Point sources in anisotropic crystals

Conventions. The number density of the diffusing species is n(x, t), its flux is J, and x is the position vector with Cartesian components x_1, x_2, x_3. The diffusivity D is a real, symmetric, positive definite 3 × 3 tensor that depends neither on position, time nor density. Its eigenvalues, the principal diffusivities, are ordered as D_1 ≥ D_2 ≥ D_3 > 0, and its eigenvectors define the principal axes. The medium is unbounded, and N particles are released at the origin at t = 0. No particles are created or lost afterwards. The symbol ln is the natural logarithm, and δ is the Dirac delta function.

PROBLEM 1. Coordinates that remove the anisotropy

Fick's first law for an anisotropic medium is J = −D∇n. Derive the diffusion equation, write it along the principal axes, and find coordinates in which it becomes isotropic with unit diffusivity.

Solution. Conservation of particles requires ∂n/∂t = −∇·J. With Fick's first law and a constant D this gives

∂n/∂t = Σ_ij D_ij ∂²n/∂x_i∂x_j.

Because D is real and symmetric, it has three mutually orthogonal eigenvectors. With the coordinate axes turned along them, D is diagonal and the mixed derivatives drop out:

∂n/∂t = D_1 ∂²n/∂x_1² + D_2 ∂²n/∂x_2² + D_3 ∂²n/∂x_3².

Now stretch each principal coordinate by its own factor,

ξ_i = x_i / √D_i.

The chain rule gives ∂/∂x_i = D_i^(−1/2) ∂/∂ξ_i, so that D_i ∂²/∂x_i² = ∂²/∂ξ_i². The equation becomes

∂n/∂t = ∂²n/∂ξ_1² + ∂²n/∂ξ_2² + ∂²n/∂ξ_3².

The new coordinates have the dimension of the square root of a time. The squared distance from the origin in them is

|ξ|² = Σ_i x_i²/D_i = x·D⁻¹·x.

The last form is a scalar, so it can be evaluated in any Cartesian axes. All directions are equivalent in ξ-space, and the anisotropy now resides in the map between ξ and x.

PROBLEM 2. The unit source in the scaled space

Find the solution G(ξ, t) of the isotropic equation of Problem 1 that starts from G(ξ, 0) = δ(ξ_1)δ(ξ_2)δ(ξ_3) and decays at infinity.

Solution. Begin with one dimension, where g(ξ, t) obeys ∂g/∂t = ∂²g/∂ξ² and g(ξ, 0) = δ(ξ). Define the Fourier transform

ĝ(k, t) = ∫ g(ξ, t) exp(−ikξ) dξ,

with the integral over the whole line. Two integrations by parts turn the diffusion equation into dĝ/dt = −k²ĝ, and the initial condition gives ĝ(k, 0) = 1. Hence ĝ = exp(−k²t), and the inverse transform is

g(ξ, t) = (1/2π) ∫ exp(−k²t + ikξ) dk.

Completing the square in the exponent,

−k²t + ikξ = −t (k − iξ/2t)² − ξ²/4t.

The integrand is analytic and decays at both ends of the strip between the real line and the shifted line, so Cauchy's theorem allows the path to be shifted. The remaining Gaussian integral is √(π/t), and

g(ξ, t) = exp(−ξ²/4t) / (4πt)^(1/2).

In three dimensions take the product G = g(ξ_1, t) g(ξ_2, t) g(ξ_3, t). Its time derivative is a sum of three terms, in each of which one factor is differentiated. By the one-dimensional equation each term equals the second derivative of G with respect to the matching coordinate. The product therefore satisfies the isotropic equation, and at t = 0 it reduces to the product of the three delta functions. Thus

G(ξ, t) = exp(−|ξ|²/4t) / (4πt)^(3/2),

and its integral over ξ-space is 1.

PROBLEM 3. Return to the crystal

Use G to find n(x, t) for N particles released at the origin. Then find the second moments of the displacement.

Solution. The initial density is N δ(x_1)δ(x_2)δ(x_3). Since x_i = √D_i ξ_i, each delta function transforms as δ(x_i) = δ(ξ_i)/√D_i. The product of the three factors √D_i is (det D)^(1/2), so in the scaled space the source has the strength N/(det D)^(1/2). The equation is linear, which gives n = N G/(det D)^(1/2), or

n(x, t) = N exp(−x·D⁻¹·x / 4t) / [(4πt)^(3/2) (det D)^(1/2)].

The determinant and the quadratic form keep their values when the axes are rotated, so this expression holds in any Cartesian axes, including those in which D has off-diagonal elements. The Green's function for a unit source is n/N.

The determinant also secures the particle count. The volume elements are related by d³x = (det D)^(1/2) d³ξ, and therefore ∫ n d³x = N ∫ G d³ξ = N.

Along the principal axes n/N factorises into three normalised Gaussians,

exp(−x_i²/4D_i t) / (4πD_i t)^(1/2),

each with mean zero and variance 2D_i t. Hence ⟨x_i²⟩ = 2D_i t, and ⟨x_i x_j⟩ = 0 for i ≠ j. Both ⟨x_i x_j⟩ and D_ij transform as second-rank tensors under rotation, so in general axes

⟨x_i x_j⟩ = 2D_ij t.

PROBLEM 4. Surfaces of equal density

Describe the surface on which n equals a chosen value n_0. Find its semi-axes, the fraction of the particles inside it, and the time at which it is largest.

Solution. The density at the origin is

n_p(t) = N / [(4πt)^(3/2) (det D)^(1/2)].

Let L = ln(n_p/n_0), and take n_p > n_0 so that L is positive. Setting n = n_0 in the result of Problem 3 gives x·D⁻¹·x = 4Lt. In the scaled space this is a sphere of radius 2√(Lt). In the crystal it is an ellipsoid along the principal axes with the semi-axes

R_i = 2 √(D_i L t).

The axes are thus proportional to the square roots of the principal diffusivities, R_i/R_j = √(D_i/D_j), at every time and for every level n_0 < n_p.

The enclosed fraction F follows from integrating G over the sphere. With |ξ| = 2√t u,

F = (4/√π) ∫ u² exp(−u²) du, from u = 0 to √L.

Integration by parts yields

F = erf(√L) − 2 √(L/π) exp(−L).

The diffusivities do not appear in F once L is given.

For the time dependence, define t_v as the time at which n_p has fallen to n_0:

t_v = (1/4π) [N / (n_0 (det D)^(1/2))]^(2/3).

Because n_p varies as t^(−3/2), L = (3/2) ln(t_v/t). Every R_i² is proportional to tL, and

d(tL)/dt = L − 3/2.

The ellipsoid grows while L > 3/2 and shrinks afterwards. It is largest at

t_m = t_v / e,

where e is the base of the natural logarithm. All three semi-axes reach their maxima R_i = √(6D_i t_m) together, and at t_v the surface contracts to the origin. At t_m the enclosed fraction is F(3/2) = 0.608, whatever the tensor D.

PROBLEM 5. The angle between flux and gradient

Find the flux of the spreading cloud. Then determine the largest angle φ that the flux can make with the negative density gradient in a medium with principal diffusivities D_1, D_2, D_3, and where in the cloud it occurs.

Solution. Differentiating the result of Problem 3,

−∇n = n D⁻¹x / 2t.

Multiplication by D cancels the inverse tensor, and

J = n x / 2t.

The flux of a point source is radial at every position, although the surfaces of equal density are ellipsoids. The negative gradient is normal to the ellipsoid and points along D⁻¹x. The two directions coincide when x is an eigenvector of D.

To bound the angle, consider any nonzero vector g = −∇n with J = Dg. Along the principal axes define the weights w_i = g_i²/|g|², which are non-negative and sum to 1. Write

m = Σ w_i D_i and q = Σ w_i D_i².

Then g·J = |g|² m and |J|² = |g|² q, so

1/cos²φ = q/m².

Every principal diffusivity lies between D_3 and D_1, which means (D_i − D_1)(D_i − D_3) ≤ 0. Multiplying by w_i and summing gives

q ≤ (D_1 + D_3) m − D_1D_3.

The amount by which the right side exceeds q is w_2 (D_1 − D_2)(D_2 − D_3). Dividing the inequality by m² and setting s = 1/m,

1/cos²φ ≤ (D_1 + D_3) s − D_1D_3 s².

The right side is a downward parabola in s. Its maximum lies at s = (D_1 + D_3)/(2D_1D_3) and has the value (D_1 + D_3)²/(4D_1D_3). Since tan²φ = 1/cos²φ − 1,

tan²φ ≤ (D_1 − D_3)²/(4D_1D_3).

Both inequalities become equalities for w_2 = 0, w_1 = D_3/(D_1 + D_3) and w_3 = D_1/(D_1 + D_3), for which m has the value 2D_1D_3/(D_1 + D_3) required by the parabola. The bound is therefore attained, and the largest angle satisfies

tan φ_max = (D_1 − D_3) / [2 (D_1D_3)^(1/2)].

The gradient that produces it lies in the plane of axes 1 and 3, with |g_3/g_1| = √(D_1/D_3). The flux J = Dg then has |J_3/J_1| = √(D_3/D_1). These two ratios are reciprocal, so for g_1 and g_3 of the same sign the two vectors lie symmetrically about the bisector of the axes.

In the cloud of a point source J is parallel to x. The largest angle hence occurs where x_2 = 0 and |x_3/x_1| = √(D_3/D_1), which is |ξ_1| = |ξ_3| in the scaled space.

PROBLEM 6. A point source of Li in rutile TiO₂

At t = 0, 10⁶ Li atoms are released at a point deep inside a rutile crystal at 295 K. The crystal is treated as unbounded, and the atoms are taken to move independently by Fick's law with a constant D. For this model the diffusivities are assumed to be D_c = 10⁻¹⁰ cm²/s along the tetragonal axis c and D_a = 4 × 10⁻¹² cm²/s along a. The compiled lattice constants at this temperature are a = 4.59308 Å and c = 2.95889 Å (Burdett 1987).

(a) Show that two diffusivities suffice. (b) Find the central density and the surface n_0 = 10¹⁷ cm⁻³ at t = 10 s. (c) Find when this surface is largest and when it vanishes. (d) Find the largest angle between flux and negative gradient. (e) Compare it with the angle for a planar profile whose density varies along the normal of the (101) planes.

Solution. (a) Take x_1 and x_2 along the two a axes and x_3 along c. The crystal class of tetragonal rutile contains a quarter turn about c, and by Neumann's principle D is unchanged by it. The rotation carries D_11 into D_22, reverses the sign of D_12, and replaces the pair (D_13, D_23) by (−D_23, D_13). Invariance requires D_11 = D_22 and D_12 = 0. It also requires D_13 = −D_23 and D_23 = D_13, so both vanish. Thus D is diagonal with the elements D_a, D_a, D_c, and

det D = D_a² D_c.

(b) The density of Problem 3 becomes

n = N exp[−(x_1² + x_2²)/4D_a t − x_3²/4D_c t] / [(4πt)^(3/2) D_a D_c^(1/2)].

At t = 10 s the central density is n_p = 1.77 × 10¹⁹ cm⁻³. Multiplied by the cell volume a²c, this is 0.00111 Li atoms per unit cell, fewer than one per hundred cells.

For the chosen surface L = ln(n_p/n_0) = 5.18. It is a spheroid about the c axis with the semi-axes

R_c = 2√(D_c L t) = 1440 nm,
R_a = 2√(D_a L t) = 288 nm.

Their ratio is √(D_c/D_a) = 5.00. The shorter semi-axis spans 627 lattice constants a, and the longer one 4860 lattice constants c. The spheroid contains the fraction F = 0.984 of the Li atoms.

(c) Problem 4 gives t_v = 316 s for the disappearance of the surface and t_m = t_v/e = 116 s for its greatest extent. At t = 10 s the surface is still expanding. Its largest semi-axes are √(6D_c t_m) = 2640 nm along c and √(6D_a t_m) = 528 nm along a.

The time t is varied in the figure, which shows both semi-axes of the surface n_0 = 10¹⁷ cm⁻³ for N = 10⁶ Li atoms, with D_c = 10⁻¹⁰ cm²/s and D_a = 4 × 10⁻¹² cm²/s held fixed. The semi-axes rise steeply at first, pass through their flat maxima together at t_m, and fall ever more steeply towards zero as t approaches t_v.

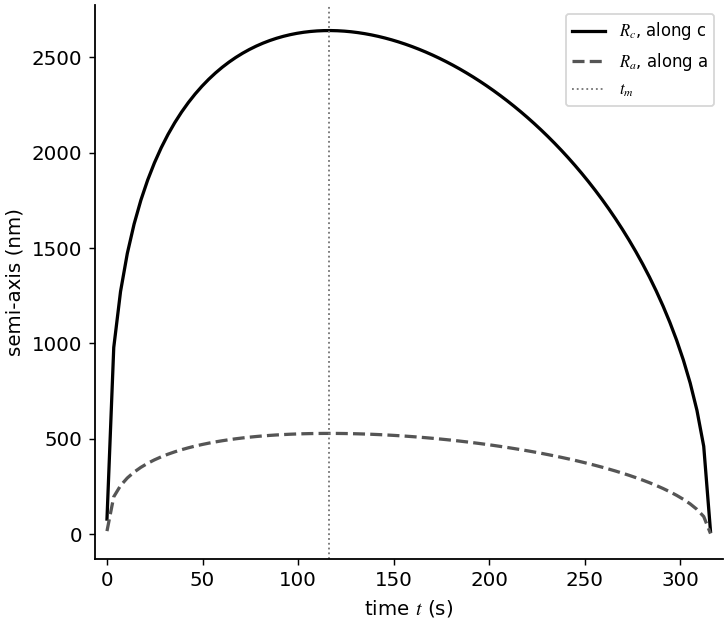

(d) The assumed D_c exceeds D_a, so the general result applies with D_1 = D_c and D_2 = D_3 = D_a:

tan φ_max = (D_c − D_a) / [2 (D_aD_c)^(1/2)] = 2.40,

or φ_max = 67.4 degrees. By the rotational symmetry of D about c, this angle occurs on a double cone around the c axis. The positions on the cone, and with them the flux, make an angle arctan √(D_a/D_c) = 11.3 degrees with the axis. The negative gradient there makes an angle arctan √(D_c/D_a) = 78.7 degrees with it. The difference of these two angles is φ_max.

(e) The normal of the (101) planes is parallel to (1/a, 0, 1/c), and the negative gradient is taken along it. The flux is then parallel to (D_a/a, 0, D_c/c). The tangent of the angle between two vectors is the magnitude of their cross product divided by their scalar product, when the latter is positive. The cross product has the magnitude (D_c − D_a)/(ac), the scalar product is D_a/a² + D_c/c², and

tan φ_101 = (D_c − D_a) ac / (D_c a² + D_a c²).

This gives φ_101 = 31.3 degrees, which is below φ_max.

The same angle appears in the cloud of the point source, on the ray along the lattice direction [101]. There the flux is parallel to (a, 0, c) and the negative gradient to (a/D_a, 0, c/D_c). The cross product has the magnitude ac(D_c − D_a)/(D_aD_c), the scalar product is (D_c a² + D_a c²)/(D_aD_c), and their quotient is again tan φ_101. For the planar profile the gradient is fixed by the planes and the flux turns towards c. On the ray the flux is fixed by the radial direction and the gradient turns away from c.